\section*{Appendix: High-temperature cumulant series for the Heisenberg magnet}

\subsection*{Premises and conventions}

A rigid lattice of volume $V$ has a finite number $N$ of sites and periodic boundaries. Each site $i$ carries a spin $\mathbf S_i$ of quantum number $S\ge 1/2$, measured in units of $\hbar$, so that
\begin{equation}
[S_i^\mu,S_j^\nu]=\mathrm i\,\delta_{ij}\sum_\rho\epsilon_{\mu\nu\rho}S_i^\rho ,
\qquad
\mathbf S_i^2=S(S+1)\equiv X ,
\label{eq:spin}
\end{equation}
where $\mu,\nu,\rho$ label Cartesian components. A bond is a pair of nearest neighbours, and a triangle is a set of three mutually neighbouring sites. Every site is taken to have $z$ neighbours, and the two ends of every bond to have $p$ neighbours in common. Since a bond has two ends and a triangle has three bonds, the numbers of bonds and triangles are
\begin{equation}
N_{\mathrm b}=\frac{Nz}{2},
\qquad
N_{\mathrm t}=\frac{N_{\mathrm b}\,p}{3}=\frac{Nzp}{6}.
\label{eq:count}
\end{equation}

For any two distinct sites, neighbours or not, write $h_{ij}=\mathbf S_i\cdot\mathbf S_j$. The Hamiltonian in zero field is
\begin{equation}
H=J\sum_{\langle ij\rangle}h_{ij},
\label{eq:H}
\end{equation}
where each bond is counted once and $J$ is independent of temperature. With this sign convention $J<0$ is ferromagnetic and $J>0$ antiferromagnetic. A common rotation of all spins leaves each scalar product unchanged, so $H$ commutes with every component of $\mathbf S_{\mathrm{tot}}=\sum_i\mathbf S_i$. Each spin has the magnetic moment $-g\mu_B\mathbf S_i$, and a uniform applied field $B$ along the third Cartesian axis adds the term $g\mu_BBS^z_{\mathrm{tot}}$ to $H$. The model contains no other interaction.

The spins are in canonical equilibrium at temperature $T$, and we set $\beta=1/k_BT$ and $K=\beta J$. Magnetic quantities are in SI units. All order symbols refer to $\beta\to0$ at fixed $N$.

\subsection*{Expansion of $\ln Z$ in cumulants}

At $\beta=0$ all $\mathrm{Tr}\,1=(2S+1)^N$ states have equal weight, and the average of an operator $A$ is
\begin{equation}
\langle A\rangle_0=\frac{\mathrm{Tr}\,A}{\mathrm{Tr}\,1}.
\end{equation}
In terms of the moments $m_n=\langle H^n\rangle_0$, the partition function in zero field is
\begin{equation}
Z=\mathrm{Tr}\,e^{-\beta H}=(1+y)\,\mathrm{Tr}\,1,
\qquad
y=-\beta m_1+\frac{\beta^2}{2}m_2-\frac{\beta^3}{6}m_3+\cdots .
\end{equation}
Being a finite sum of exponentials, $Z$ is an entire function of $\beta$, and it is nonzero at $\beta=0$. Its logarithm therefore has a convergent Taylor series in a disc about the origin. The coefficients of this series define the cumulants $\kappa_n$:
\begin{equation}
\ln Z=\ln\mathrm{Tr}\,1-\beta\kappa_1+\frac{\beta^2}{2}\kappa_2-\frac{\beta^3}{6}\kappa_3+O(\beta^4).
\label{eq:lnZ}
\end{equation}
In $\ln(1+y)=y-y^2/2+y^3/3-\cdots$ the coefficient of $\beta$ is $-m_1$, that of $\beta^2$ is $(m_2-m_1^2)/2$, and that of $\beta^3$ is $-m_3/6+m_1m_2/2-m_1^3/3$. Comparison with Eq.~\eqref{eq:lnZ} gives
\begin{equation}
\kappa_1=m_1=\langle H\rangle_0,\qquad
\kappa_2=m_2-m_1^2,\qquad
\kappa_3=m_3-3m_1m_2+2m_1^3 .
\label{eq:cum}
\end{equation}

A power series may be differentiated term by term inside its disc of convergence. With $d\beta/dT=-k_B\beta^2$, the energy $U=-\partial\ln Z/\partial\beta$ and the heat capacity $C=dU/dT$ become
\begin{align}
U&=\kappa_1-\beta\kappa_2+\frac{\beta^2}{2}\kappa_3+O(\beta^3),
\label{eq:U}\\
\frac{C}{k_B}&=\beta^2\frac{\partial^2\ln Z}{\partial\beta^2}
=\beta^2\kappa_2-\beta^3\kappa_3+O(\beta^4).
\label{eq:Cgen}
\end{align}
The first two terms of the heat capacity thus follow from the traces of $H$, $H^2$ and $H^3$.

\subsection*{Traces of spin products}

The state space is the tensor product of the spaces of the individual sites. The average $\langle\cdots\rangle_0$ of a product of spin components therefore factorises into one average for each site, in which the operators of that site keep their order.

A rotation of a single spin is a unitary transformation and leaves its traces unchanged. A rotation by $\pi$ about one Cartesian axis reverses the other two components. The trace of a product consequently vanishes unless the numbers of factors $S^x$, $S^y$ and $S^z$ are all even or all odd. A single component then has zero trace, a nonzero trace of two factors requires equal components, and a nonzero trace of three factors requires three different components.

A cyclic permutation of the axes is also a rotation, so the three averages $\langle(S^\mu)^2\rangle_0$ are equal, and by Eq.~\eqref{eq:spin} each is $X/3$. The quarter turn that sends $S^x\to S^y$ and $S^y\to-S^x$ shows that $\langle S^xS^yS^z\rangle_0=-\langle S^yS^xS^z\rangle_0$. The commutation relation then gives
\begin{equation}
2\langle S^xS^yS^z\rangle_0=\langle[S^x,S^y]S^z\rangle_0
=\mathrm i\,\langle(S^z)^2\rangle_0=\frac{\mathrm iX}{3}.
\end{equation}
The remaining orders follow from the cyclic property of the trace. The averages for one site are therefore
\begin{equation}
\langle S^\mu\rangle_0=0,\qquad
\langle S^\mu S^\nu\rangle_0=\frac X3\,\delta_{\mu\nu},\qquad
\langle S^\mu S^\nu S^\rho\rangle_0=\frac{\mathrm iX}{6}\,\epsilon_{\mu\nu\rho}.
\label{eq:single}
\end{equation}

The first of these relations yields a selection rule: a product of operators $h_{ij}$ averages to zero if it has a free end, meaning a site that occurs in just one factor. A single factor has two free ends. A product of two factors has a free end unless both belong to the same pair. Among products of three factors, a repeated pair combined with a different pair has a free end, and three different pairs have one unless they join three sites in a closed loop. Up to third order this leaves three averages, which Eq.~\eqref{eq:single} evaluates as
\begin{align}
\langle h_{12}^2\rangle_0
&=\sum_{\mu\nu}\Big(\frac X3\,\delta_{\mu\nu}\Big)^2=\frac{X^2}{3},
\label{eq:double}\\
\langle h_{12}^3\rangle_0
&=\sum_{\mu\nu\rho}\Big(\frac{\mathrm iX}{6}\,\epsilon_{\mu\nu\rho}\Big)^2=-\frac{X^2}{6},
\label{eq:triple}\\
\langle h_{12}h_{23}h_{31}\rangle_0
&=\Big(\frac X3\Big)^3\sum_{\mu\nu\rho}\delta_{\mu\rho}\,\delta_{\mu\nu}\,\delta_{\nu\rho}=\frac{X^3}{9}.
\label{eq:loop}
\end{align}
The sum in Eq.~\eqref{eq:triple} has six nonzero terms, each equal to $-X^2/36$. In Eq.~\eqref{eq:loop} every site carries two operators, whose average is symmetric in their indices, so all six orders of the three factors give the same value.

\subsection*{Heat capacity}

Every term of $H$ has free ends, so $\kappa_1=0$, and Eq.~\eqref{eq:cum} reduces to $\kappa_2=m_2$ and $\kappa_3=m_3$. In $H^2$ the surviving terms are the $N_{\mathrm b}$ squares of bond operators. Equations~\eqref{eq:count} and \eqref{eq:double} give
\begin{equation}
\kappa_2=N_{\mathrm b}J^2\,\frac{X^2}{3}=\frac{NzX^2J^2}{6}.
\label{eq:k2}
\end{equation}
In $H^3$ each bond contributes its cube once, and each triangle contributes in six orders. Equations~\eqref{eq:triple} and \eqref{eq:loop} give
\begin{equation}
\kappa_3=J^3\Big(-N_{\mathrm b}\frac{X^2}{6}+6N_{\mathrm t}\frac{X^3}{9}\Big)
=\frac{NzX^2(4pX-3)J^3}{36}.
\label{eq:k3}
\end{equation}
Both cumulants are proportional to $N$, so the coefficients of the series per site are independent of the size of the lattice through this order:
\begin{equation}
\frac{\ln Z}{N}=\ln(2S+1)+\frac{zX^2}{12}K^2-\frac{zX^2(4pX-3)}{216}K^3+O(K^4).
\end{equation}
Inserting the cumulants into Eq.~\eqref{eq:Cgen} yields the heat capacity
\begin{equation}
\frac{C}{Nk_B}=\frac{z\,[S(S+1)]^2}{6}\Big(\frac{J}{k_BT}\Big)^2
\Big[1-\frac{4pX-3}{6}\,K+O(K^2)\Big].
\label{eq:C}
\end{equation}
The leading term falls as $T^{-2}$ and is the same for both signs of $J$. The term of order $T^{-3}$ depends on the number of triangles and, unless $4pX=3$, on the sign of the exchange.

\subsection*{Susceptibility}

Because $S^z_{\mathrm{tot}}$ commutes with $H$, the Boltzmann operator in a field factorises. The partition function $Z_B$ and the magnetisation $M$, the mean moment per volume, are
\begin{equation}
Z_B=\mathrm{Tr}\big[e^{-\beta H}e^{-\beta g\mu_BBS^z_{\mathrm{tot}}}\big],
\qquad
M=\frac{1}{\beta V}\frac{\partial\ln Z_B}{\partial B}.
\end{equation}
Each derivative with respect to $B$ brings down a factor $-\beta g\mu_BS^z_{\mathrm{tot}}$, so $\partial^2\ln Z_B/\partial B^2$ is $(\beta g\mu_B)^2$ times the variance of $S^z_{\mathrm{tot}}$. Let $\langle\cdots\rangle$ without a subscript denote the canonical average at temperature $T$ and $B=0$. The rotational invariance of $H$ implies that $\langle S^z_{\mathrm{tot}}\rangle=0$ and that the three components of $\mathbf S_{\mathrm{tot}}$ have equal mean squares. The zero-field susceptibility is then
\begin{equation}
\chi\equiv\mu_0\frac{\partial M}{\partial B}\Big|_{B=0}
=\frac{\mu_0(g\mu_B)^2\beta}{3V}\,\langle\mathbf S_{\mathrm{tot}}^2\rangle .
\end{equation}
In $\mathbf S_{\mathrm{tot}}^2$ the terms with equal site labels sum to $NX$. Separating them from the rest gives
\begin{equation}
\chi=\frac{C_{\mathrm{Curie}}}{T}\Big[1+\frac{1}{NX}\sum_{i\ne j}\langle h_{ij}\rangle\Big],
\qquad
C_{\mathrm{Curie}}=\frac NV\,\frac{\mu_0(g\mu_B)^2X}{3k_B},
\label{eq:chi}
\end{equation}
where the sum runs over ordered pairs of distinct sites.

The pair correlation is the ratio $\langle h_{ij}e^{-\beta H}\rangle_0/\langle e^{-\beta H}\rangle_0$. Its numerator is $O(\beta)$ because $\langle h_{ij}\rangle_0=0$, and its denominator is $1+O(\beta^2)$ because $m_1=0$. The denominator therefore leaves the first two orders unchanged:
\begin{equation}
\langle h_{ij}\rangle=-\beta\langle h_{ij}H\rangle_0+\frac{\beta^2}{2}\langle h_{ij}H^2\rangle_0+O(\beta^3).
\end{equation}
Let $A_{ij}$ be 1 if $i$ and $j$ are neighbours and 0 otherwise, and let $n_{ij}$ be the number of their common neighbours. By the selection rule, the term of $H$ that survives in $\langle h_{ij}H\rangle_0$ is the bond $ij$, if there is one. In $\langle h_{ij}H^2\rangle_0$ the two factors from $H$ either both equal that bond or connect $i$ to $j$ through a common neighbour, which they do in two orders. Equations~\eqref{eq:double}--\eqref{eq:loop} give
\begin{equation}
\langle h_{ij}H\rangle_0=JA_{ij}\frac{X^2}{3},
\qquad
\langle h_{ij}H^2\rangle_0=J^2\Big(2n_{ij}\frac{X^3}{9}-A_{ij}\frac{X^2}{6}\Big),
\end{equation}
and hence
\begin{equation}
\langle h_{ij}\rangle=-A_{ij}\frac{X^2}{3}K
+\Big(n_{ij}\frac{X^3}{9}-A_{ij}\frac{X^2}{12}\Big)K^2+O(K^3).
\label{eq:corr}
\end{equation}
For a bond, $A_{ij}=1$ and $n_{ij}=p$, and multiplying Eq.~\eqref{eq:corr} by $N_{\mathrm b}J$ reproduces the energy \eqref{eq:U} with the cumulants \eqref{eq:k2} and \eqref{eq:k3}.

Each site has $z$ neighbours and is a common neighbour of $z(z-1)$ ordered pairs. Thus $\sum_{i\ne j}A_{ij}=Nz$ and $\sum_{i\ne j}n_{ij}=Nz(z-1)$, and Eq.~\eqref{eq:chi} becomes
\begin{equation}
\frac{\chi T}{C_{\mathrm{Curie}}}=1-\frac{zX}{3}K
+\Big[\frac{z(z-1)X^2}{9}-\frac{zX}{12}\Big]K^2+O(K^3).
\label{eq:chiseries}
\end{equation}

\subsection*{The Curie--Weiss law}

The reciprocal of a series $1+a_1K+a_2K^2+\cdots$ is $1-a_1K+(a_1^2-a_2)K^2+\cdots$. When this is applied to Eq.~\eqref{eq:chiseries}, the terms proportional to $z^2$ cancel in $a_1^2-a_2$, leaving
\begin{equation}
\frac{C_{\mathrm{Curie}}}{\chi T}=1+\frac{zX}{3}K+\frac{zX(4X+3)}{36}K^2+O(K^3).
\label{eq:inverse}
\end{equation}
Define the Weiss temperature $\theta$ by
\begin{equation}
k_B\theta=-\frac{zJS(S+1)}{3},
\label{eq:theta}
\end{equation}
so that $K=-3\theta/(zXT)$. Multiplying Eq.~\eqref{eq:inverse} by $T$ gives
\begin{equation}
\frac{C_{\mathrm{Curie}}}{\chi}=T-\theta+b_\chi\frac{\theta^2}{T}+O(T^{-2}),
\qquad
b_\chi=\frac{4X+3}{4zX}.
\label{eq:invtheta}
\end{equation}
The first two terms are the Curie--Weiss law,
\begin{equation}
\chi=\frac{C_{\mathrm{Curie}}}{T-\theta}\,\big[1+O(T^{-2})\big].
\label{eq:CW}
\end{equation}
The temperature $\theta$ is thus the intercept of the high-temperature asymptote of $1/\chi$ with the temperature axis, positive for ferromagnetic and negative for antiferromagnetic exchange. Since $b_\chi>0$, the inverse susceptibility approaches this asymptote from above for either sign of $J$.

The same substitution for $K$ in Eq.~\eqref{eq:C} expresses the heat capacity through the Weiss temperature:
\begin{equation}
\frac{C}{Nk_B}=\frac{3}{2z}\Big(\frac{\theta}{T}\Big)^2
\Big[1+b_C\frac{\theta}{T}+O(T^{-2})\Big],
\qquad
b_C=\frac{4pX-3}{2zX}.
\label{eq:Ctheta}
\end{equation}
At given $\theta$ and $z$ its leading term is independent of $S$. Equations~\eqref{eq:C} and \eqref{eq:invtheta}--\eqref{eq:Ctheta} hold as expansions about $\theta/T=0$, in zero field, for a finite rigid lattice with uniform $z$ and $p$ and the isotropic nearest-neighbour exchange \eqref{eq:H}.

\subsection*{Numerical illustration: a nearest-neighbour model of EuO}

EuO has the rock-salt structure with lattice constant $a=5.144$~\AA{} (compiled value, S\"ollinger 2010) and a Curie temperature $T_{\mathrm C}=69.3$~K (compiled value, arXiv:1003.2039). The model places a spin $S=7/2$, for which $X=15.75$, on each site of the face-centred cubic europium sublattice, with an assumed $g=2$. To fix its exchange constant we further assume $\theta=T_{\mathrm C}$. The values below rest on these assumptions and are those of the model.

The neighbours of the origin lie at $(a/2)(\pm1,\pm1,0)$ and the permutations of these vectors, so $z=12$. The origin and the site $(a/2)(1,1,0)$ share the neighbours $(a/2)(1,0,\pm1)$ and $(a/2)(0,1,\pm1)$, and all bonds are equivalent by cubic symmetry, so $p=4$. The periodic box is taken to be at least $2a$ long on each edge, so that no path of three bonds winds around it. With four spins per cubic cell, $N/V=4/a^3=29.4\ \mathrm{nm}^{-3}$. Equations~\eqref{eq:theta} and \eqref{eq:chi} then give
\begin{equation}
\frac{J}{k_B}=-1.10\ \mathrm{K},
\qquad
J=-0.0948\ \mathrm{meV},
\qquad
C_{\mathrm{Curie}}=4.83\ \mathrm{K},
\end{equation}
and the correction coefficients are $b_C=0.659$ and $b_\chi=0.0873$.

At $T=300$~K the expansion parameter is $\theta/T=0.231$. The leading term of Eq.~\eqref{eq:C} and the Curie--Weiss law \eqref{eq:CW} give
\begin{equation}
\frac{C}{Nk_B}=0.00667,
\qquad
\chi=0.0209,
\end{equation}
where the susceptibility is $1.30$ times the value $C_{\mathrm{Curie}}/T$ of uncoupled spins. The next term of Eq.~\eqref{eq:Ctheta} raises the heat capacity by 15.2\,\%, from $0.0555$ to $0.0639$~J\,K$^{-1}$ per mole of spins. The next term of Eq.~\eqref{eq:invtheta} adds $1.40$~K to $T-\theta=230.7$~K and lowers the susceptibility by 0.602\,\%, to $\chi=0.0208$.

The expansion \eqref{eq:invtheta} of $C_{\mathrm{Curie}}/\chi$ is plotted against $T$ with one, two and three terms kept, for the model values $\theta=69.3$~K and $b_\chi=0.0873$. Exchange shifts the line of uncoupled spins down by $\theta$ to the Curie--Weiss asymptote, which meets the temperature axis at the left edge, and the third term adds only a small positive correction that decays as $1/T$. Since the series is an expansion about $\theta/T=0$, the curves near $T=\theta$ show only the size of its terms, not the true susceptibility of the model.

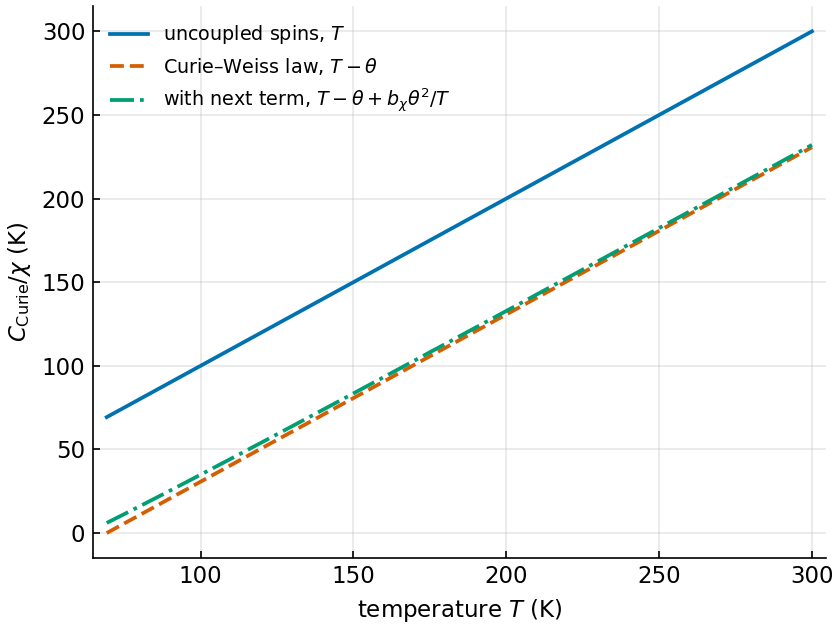

